Dear colleague,

For your silane–hydrogen deposition discharge, driven with an amplitude of 100 V between the electrodes, the symmetric homogeneous model gives a time-averaged voltage of 37.5 V across each sheath, three eighths of the amplitude. The first derivation below is **wrong**: it assigns that amplitude to a single sheath and arrives at 75 V. Its answer contradicts the voltage at your terminals, and the contradiction leads to the one line that needs mending.

## Premises and conventions

I replace your reactor by a model plasma between two parallel plates of equal area $A$, plate a at $x=0$ and plate b at $x=d$. The fields depend on $x$ and on the time $t$, and the premises are these.

1. The ions are positive, singly charged and immobile, with the same density $n$ throughout the gap. The silane–hydrogen mixture enters through this density; the model contains no negative ions.
2. The electron density is $n$ in the bulk and zero in the two sheaths, with sharp edges between them. The sheath thicknesses are $s_a(t)$ and $s_b(t)$, and $s_a+s_b<d$.
3. The electric field in the bulk is set to zero, so the bulk has a single potential $\phi_p(t)$ and takes none of the voltage.
4. A current $I(t)=I_1\cos\omega t$, counted positive from a to b, flows as electron current in the bulk and as displacement current in the sheaths. Particle currents to the plates are set to zero.
5. Each sheath just collapses once per cycle: the minimum of its thickness is zero.

I use SI units, with $e$ the positive elementary charge and $\varepsilon_0$ the vacuum permittivity. A bar denotes the average over one period. With $\phi_a$ and $\phi_b$ the potentials of the plates, each sheath voltage is counted from the plate up to the plasma:

$$V_a=\phi_p-\phi_a,\qquad V_b=\phi_p-\phi_b .$$

The voltage across the whole discharge is then

$$V_{ab}=\phi_a-\phi_b=V_b-V_a . \tag{1}$$

The symbol $V_1$ denotes the amplitude of $V_{ab}$, half of the peak-to-peak value that you would read between the plates. The quantity we want is $\bar V_a$ in terms of $V_1$.

## The wrong attempt

The attempt works with sheath a alone. Inside it the charge density is $en$, and the field vanishes at the edge $x=s_a$. Gauss's law gives

$$E(x,t)=\frac{en}{\varepsilon_0}\,\bigl[x-s_a(t)\bigr],\qquad 0\le x\le s_a . \tag{2}$$

The field points toward the plate, and the voltage across the sheath is

$$V_a=-\int_0^{s_a}E\,dx=\frac{en\,s_a^2}{2\varepsilon_0}. \tag{3}$$

The displacement current is $I=\varepsilon_0A\,\partial E/\partial t=-enA\,ds_a/dt$. Integrating it in time, and fixing the constant of integration by premise 5, gives

$$s_a=s_0(1-\sin\omega t),\qquad s_0=\frac{I_1}{en\omega A}. \tag{4}$$

Insert this in (3) and define the voltage scale

$$U=\frac{en\,s_0^2}{2\varepsilon_0}. \tag{5}$$

With $\sin^2\omega t=\tfrac12(1-\cos2\omega t)$, the sheath voltage becomes

$$V_a=U(1-\sin\omega t)^2=U\left(\frac32-2\sin\omega t-\frac12\cos2\omega t\right). \tag{6}$$

The two oscillating terms average to zero, which leaves

$$\bar V_a=\frac32\,U . \tag{7}$$

Now comes the wrong step. The attempt argues that the term at the drive frequency in (6) has the amplitude $2U$, that the rf amplitude is $V_1$, and that the two are therefore equal:

$$2U=V_1\qquad\text{(wrong)}. \tag{W1}$$

Together with (7) this yields

$$\bar V_a=\frac34\,V_1\qquad\text{(wrong)}, \tag{W2}$$

or 75 V at your amplitude.

## The symptom

Exchanging the two plates reverses the sign of the current, and so does a shift in time by half a period. Sheath b therefore repeats the motion of sheath a half a period later, and both have the same mean voltage, which I call $\bar V$.

By (4), sheath a collapses at $\omega t=\pi/2$. Sheath b then collapses at $\omega t=3\pi/2$. At that instant $V_b=0$, while (6) puts $V_a$ at its maximum $4U$. The bulk takes no voltage, so the whole of $4U$ stands between the plates. With (W1), equation (1) gives

$$V_{ab}=-4U=-2V_1\qquad\text{at }\omega t=\frac{3\pi}{2}.$$

**The attempt requires 200 V between plates whose voltage swings no further than 100 V in either direction.** It fails to return the amplitude that was put into it.

The mean value itself carries a second symptom, which you can see without any Fourier expansion. No electrons reach the plates, so their number is fixed. Their density in the bulk is fixed too, so the bulk has a constant width, and the sum $L=s_a+s_b$ is constant. Equation (3) and its mirror image for sheath b give

$$V_a+V_b=\frac{en}{2\varepsilon_0}\left(s_a^2+s_b^2\right)\le\frac{en\,L^2}{2\varepsilon_0},$$

because $L^2$ exceeds $s_a^2+s_b^2$ by the non-negative amount $2s_as_b$. When one sheath has collapsed, the other has the thickness $L$. The right-hand side is thus the magnitude of $V_{ab}$ at that instant, and it cannot exceed $V_1$. Averaging over a period gives $2\bar V\le V_1$, that is,

$$\bar V\le\frac12\,V_1 . \tag{8}$$

At your amplitude this ceiling is 50 V. The 75 V of the attempt lies above it.

## The faulty line

Equations (2) to (6) follow from Gauss's law and the premises, and none of them contains $V_1$. The average (7) can be checked by a second route, in which we average the charge first and find the voltage afterwards.

For this check I take $d\ge4s_0$, so that sheath b, whose greatest thickness is also $2s_0$, stays out of the region $x<2s_0$. A point $x$ between $0$ and $2s_0$ is then free of electrons while $s_a>x$, that is, while $\sin\omega t<1-x/s_0$. This holds for the fraction

$$g(x)=\frac1\pi\arccos\left(\frac{x}{s_0}-1\right)$$

of the period, so the mean charge density is $en\,g(x)$. The mean field vanishes at $x=2s_0$, and an integration by parts turns $-\int\bar E\,dx$ into the first moment of that charge density divided by $\varepsilon_0$. With the substitution $x=s_0(1+\cos\theta)$,

$$\bar V_a=\frac{en}{\varepsilon_0}\int_0^{2s_0}x\,g(x)\,dx=\frac{en\,s_0^2}{\pi\varepsilon_0}\int_0^\pi\theta\,(1+\cos\theta)\sin\theta\,d\theta .$$

The last integral is $\pi-\pi/4=3\pi/4$. Hence $\bar V_a=3en\,s_0^2/(4\varepsilon_0)=\tfrac32U$, in agreement with (7).

The fault lies in **(W1)**. Its left side, $2U$, is the amplitude at the drive frequency between the plasma and one plate. Its right side, $V_1$, is the amplitude between the two plates. The line equates voltages that belong to different pairs of points, and in doing so it drops the contribution of sheath b to (1).

## The mended derivation

Keep (2) to (7) and add the second sheath. Its edge lies at $x=d-s_b$, where the field vanishes, so

$$E(x,t)=\frac{en}{\varepsilon_0}\,\bigl[x-d+s_b(t)\bigr],\qquad d-s_b\le x\le d .$$

The displacement current there is $I=+enA\,ds_b/dt$. It is the same current that crosses sheath a, so one sheath grows at the rate at which the other shrinks. With premise 5,

$$s_b=s_0(1+\sin\omega t).$$

The voltage from plate b up to the plasma is

$$V_b=\int_{d-s_b}^{d}E\,dx=U(1+\sin\omega t)^2=U\left(\frac32+2\sin\omega t-\frac12\cos2\omega t\right). \tag{9}$$

Now subtract (6) from (9), as (1) prescribes. The constant terms cancel, the second harmonics cancel, and the terms at the drive frequency add:

$$V_{ab}=4U\sin\omega t .$$

The line that replaces (W1) is therefore

$$4U=V_1 . \tag{10}$$

Inserting it in (7) gives the result, valid under premises 1 to 5:

$$\boxed{\;\bar V=\frac38\,V_1\;} \tag{11}$$

The density, the frequency and the area have dropped out. The full waveforms are

$$V_{a,b}=V_1\left(\frac38\mp\frac12\sin\omega t-\frac18\cos2\omega t\right), \tag{12}$$

with the upper sign for sheath a.

Both symptoms are gone. Each sheath voltage peaks at $4U=V_1$ at the instant when the other is zero, so the terminals see the amplitude $V_1$. The value $\tfrac38V_1$ also lies below the ceiling (8). A floor provides a further check: since neither sheath voltage is negative, $V_a+V_b\ge|V_{ab}|$, and the mean of $|\sin\omega t|$ is $2/\pi$, so $\bar V\ge V_1/\pi$. At your amplitude the mean must lie between 31.8 V and 50 V, and 37.5 V does.

Equation (12) also shows what the factor $\tfrac34$ belongs to. One sheath carries the amplitude $V_1/2$ at the drive frequency, and its mean voltage is three quarters of *that* amplitude. The full excursion of one sheath, from collapse to maximum, equals $V_1$; the attempt used $V_1$ as an amplitude about the mean instead. If you ground plate b, the plasma potential is $V_b$: it swings between zero and 100 V about a mean of 37.5 V.

Finally, (4), (5) and (10) give the sheath thickness and the current in terms of the terminal amplitude:

$$s_0=\sqrt{\frac{\varepsilon_0V_1}{2en}},\qquad I_1=\omega A\sqrt{\frac{\varepsilon_0\,en\,V_1}{2}} . \tag{13}$$

Since $V_{ab}=V_1\sin\omega t$ and $I=I_1\cos\omega t$, the discharge acts at its terminals as a capacitance $C=I_1/(\omega V_1)=\varepsilon_0A/(2s_0)$. This is the capacitance of a vacuum gap as wide as the two sheaths together.

## The size of the error at your amplitude

The wrong line makes $U$ twice too large. At a given density, frequency and area, every voltage in the model is proportional to $U$, while the sheath thickness and the current are proportional to $\sqrt U$. The attempt thus describes a discharge driven at $2V_1$.

Compared with the mended $V_a$, that of the attempt is twice as large throughout the cycle, as the plot shows for your amplitude of 100 V. The mended sheath voltages swing in turn between zero and $V_1$ about their common mean of 37.5 V, each peaking when the other vanishes. The attempt instead reaches 200 V at $\omega t=3\pi/2$, where sheath b has collapsed and $V_a$ should equal $V_1$.

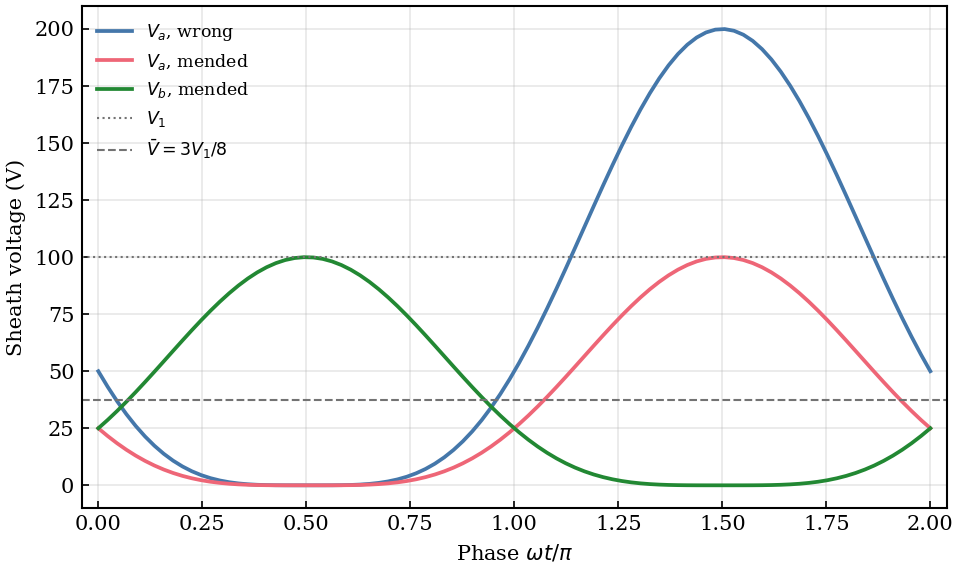

For the numbers I take your amplitude of 100 V at a drive frequency of 13.56 MHz. I assume a model ion density of 1.0 × 10¹⁶ m⁻³, an assumed plate area of 400 cm² and an assumed gap of 25 mm. The voltages in the table follow from $V_1$ and the premises. The thicknesses and currents rest on the assumed parameters as well, and they are the model's values.

| Quantity | Wrong attempt | Mended | Ratio |
|---|---|---|---|
| Mean sheath voltage (V) | 75 | 37.5 | $2$ |
| Amplitude at $\omega$ across one sheath (V) | 100 | 50 | $2$ |
| Amplitude at $2\omega$ across one sheath (V) | 25 | 12.5 | $2$ |
| Peak sheath voltage, equal to the implied terminal amplitude (V) | 200 | 100 | $2$ |
| Greatest sheath thickness $2s_0$ (mm) | 1.49 | 1.05 | $\sqrt2$ |
| Current amplitude $I_1$ (A) | 4.06 | 2.87 | $\sqrt2$ |

The two sheaths together occupy 1.05 mm, less than the gap, as premise 2 requires, and the model's capacitance is 337 pF. The attempt overstates the mean sheath voltage by 37.5 V, which is 100 % of the correct value. It overstates the thickness and the current by 41.4 %.

The error carries over to the ion energy at the growing film. The model gap satisfies $d\ge4s_0$, so the point $x=2s_0$ stays at the plasma potential throughout the cycle. A singly charged test ion that crosses from there to plate a in the time-averaged field, without collisions, gains the kinetic energy $e\bar V$. That is 37.5 eV, where the attempt predicts 75 eV.

It also carries over to your choice of drive. Suppose you want a mean sheath voltage of 30 V. Equation (W2) would have you set an amplitude of 40 V, at which the model delivers a mean of 15 V. Equation (11) calls for an amplitude of 80 V.

If you work backwards from your current and voltage readings to the density, the error changes direction. Solving (13) for $n$ gives

$$n=\frac{2I_1^2}{\varepsilon_0\,e\,\omega^2A^2V_1},$$

whereas (W1) leads to the same expression without the factor 2. From readings of 2.87 A and 100 V, the mended formula returns the model's density of 1.0 × 10¹⁶ m⁻³, and the wrong one returns half of it, 5.0 × 10¹⁵ m⁻³.